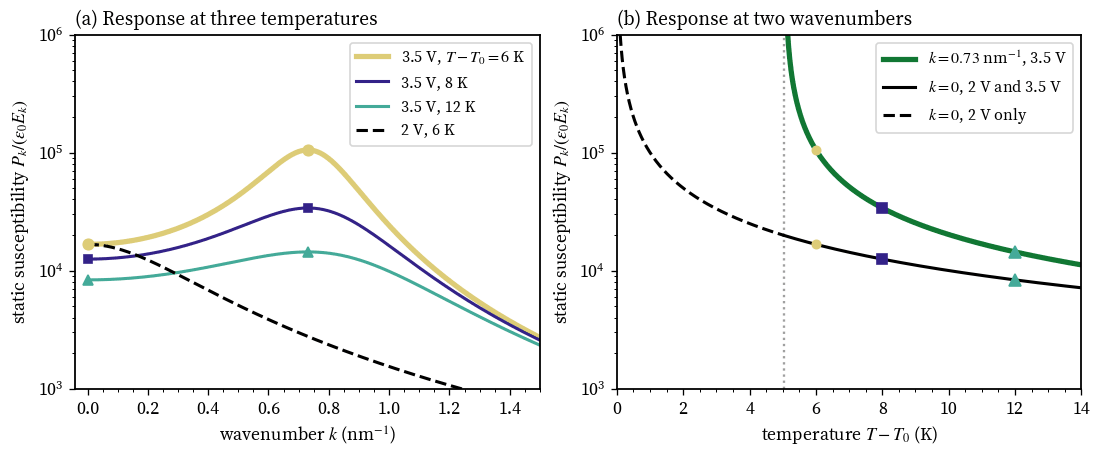

A Curie–Weiss fit to the dielectric constant is widely expected to show how far a paraelectric can be cooled before it becomes unstable. That holds only if the uniform polarization is the first mode to soften.

The curves come from a quadratic Landau model with round parameters, for transverse polarization waves of wavenumber $k$ whose strain is free to relax. The flexocoupling, 2 V or 3.5 V, ties strain to the gradient of polarization. A uniform polarization has no gradient, so in panel (a) the dashed and yellow curves start from the same point at $k=0$. Away from it they part: the weaker coupling gives a falling response, the stronger one a peak.

Panel (b) follows that peak on cooling. At fixed $k$ the coupling subtracts a temperature-independent amount from the stiffness, so the green curve obeys a Curie–Weiss law with the same Curie constant as the black one, $C=10^5$ K, but with a shifted divergence temperature $T_*$:

$$\chi_{k}=\frac{C}{T-T_*}.$$

One marker is enough to find $T_*$. The dark blue square on the green curve lies near $3.4\times10^4$, so $T-T_*\approx10^5/(3.4\times10^4)\approx2.9$ K. Step back by this amount from the square's temperature and you arrive at the dotted line. The same step from the square on the black curve, $10^5/(1.25\times10^4)=8$ K long, ends at $T_0$.

Now follow the solid black curve to the dotted line and read its height. This is the uniform susceptibility at which the unpolarized state loses stability for 3.5 V: large, but finite, and with no anomaly to announce the event. For 2 V the same value is merely a point passed on the way to $T_0$. A uniform-field measurement therefore cannot distinguish the two cases above the dotted line; a probe at finite $k$ can.

The dotted line marks a stability limit within this model, not a predicted transition temperature: a discontinuous transition may come first, and fluctuations are left out.